The π system of allyl, in Hückel theory, is three equal levels in a row. The outer two couple only through the middle one, and the result is one nonbonding level and a pair at $\pm\sqrt2\,|\beta|$. A hafnium d orbital between two oxygen p orbitals has the same connectivity, but its middle level lies higher by $\Delta$. With hoppings $V_1$ and $V_2$ to the two oxygens, only $W=\sqrt{V_1^2+V_2^2}$ matters, and the d level is pushed up by

$$s=\tfrac12\left(\sqrt{\Delta^2+4W^2}-\Delta\right).$$

For $W\ll\Delta$ this is the second-order push $W^2/\Delta$. For $\Delta\to0$ it is the allyl result, $s=W$. The maps below are for the first limit, in a model where each hopping follows Harrison's $d^{-7/2}$ law and $\Delta$ is fixed.

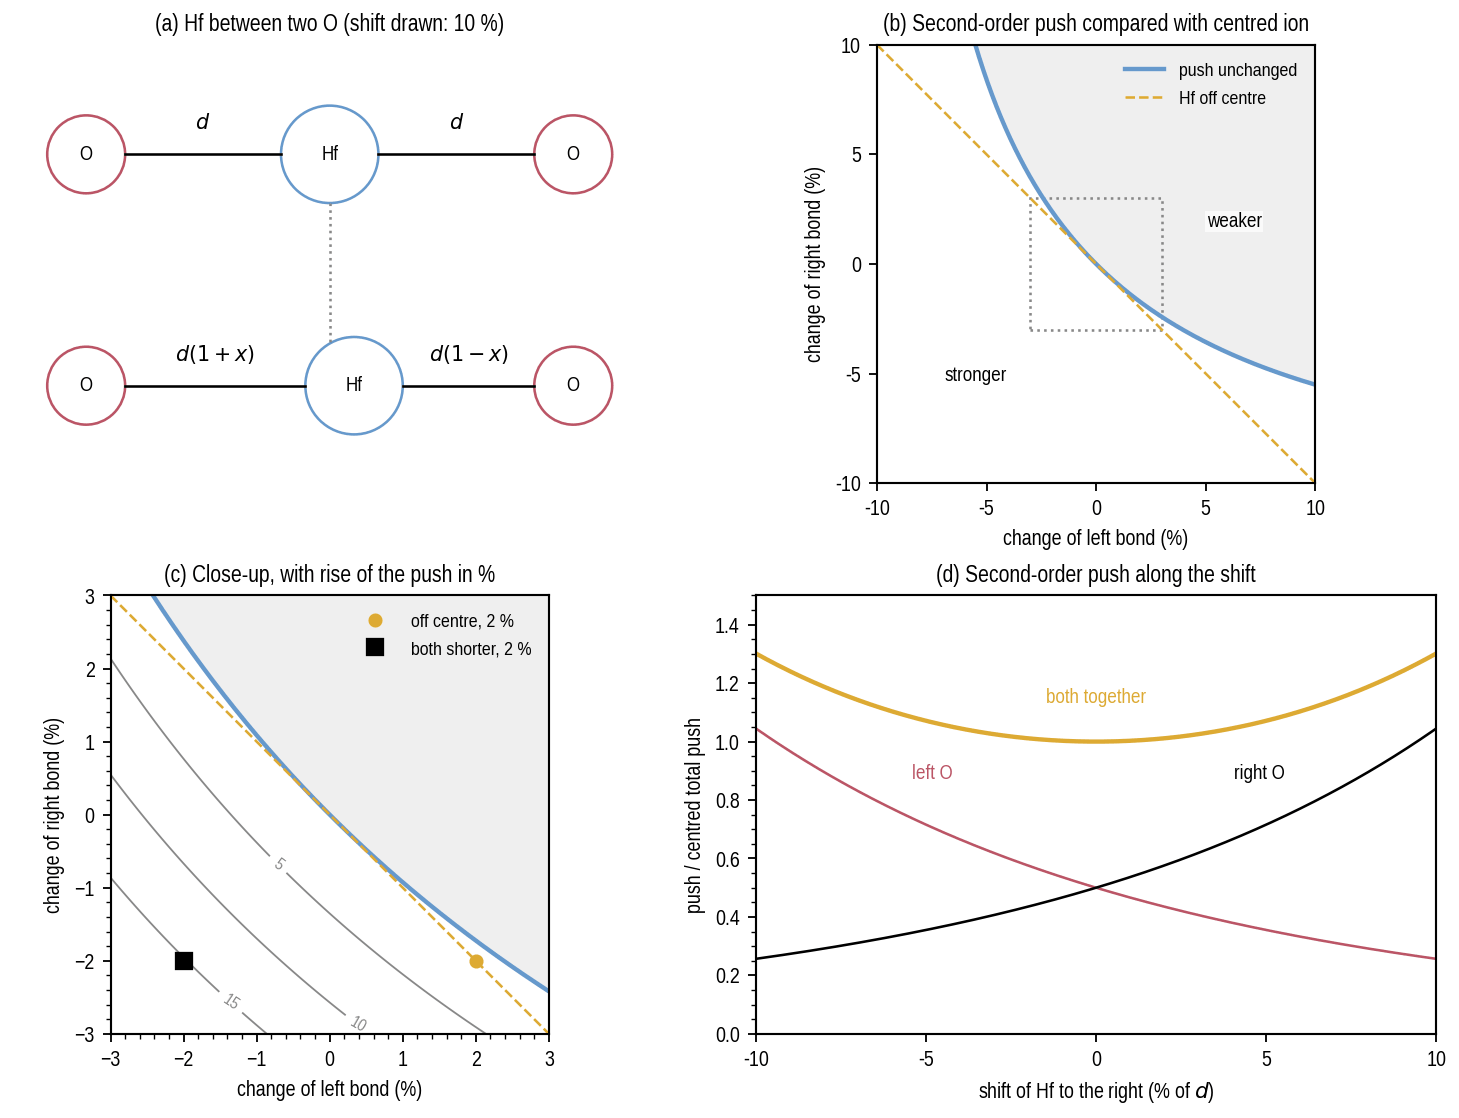

**What carries over.** At fixed $\Delta$, $s$ rises steadily with $W$, so bond-length pairs with equal $W$ have equal push at any hopping strength. Every contour in (c) therefore keeps its place in the allyl limit. So does the contact at the origin, where the dashed off-centre path runs along the blue curve: to first order, moving the ion leaves $W$ alone. Away from the origin the blue curve bends off the path, and the path is left on the side of stronger push, whichever way the ion moves.

**What changes.** Only the contour labels do. A rise of the second-order push is a rise of $W^2$; in the allyl limit, take the square root. The contour marked 10 becomes 4.9, since $\sqrt{1.10}=1.049$. The one under the black square becomes about 7.

The yellow dot needs interpolation. Go straight down from the blue curve at a left-bond change of +2 %: the dot sits roughly a quarter of the way to the contour marked 5. That makes the rise a little over 1 % in second order, and about half as much in the allyl limit. In (d), likewise, the "both together" curve keeps its minimum at zero shift but loses half its curvature there, from $1+28x^2$ to $1+14x^2$, where $x$ is the shift as a fraction of $d$.

Hafnia-like σ bonds fall between the limits. With round values of $W=3.9$ eV and $\Delta=6$ eV, the full formula gives 0.9 % for the dot.

**Where the shared map ends.** It needs both oxygen levels to stay equal. In an ionic crystal, an off-centre cation shifts them differently, and $W$ alone no longer fixes the push. Nor does polar hafnia arrange its bonds in neat opposed pairs, so there the first-order cancellation need not hold in this form.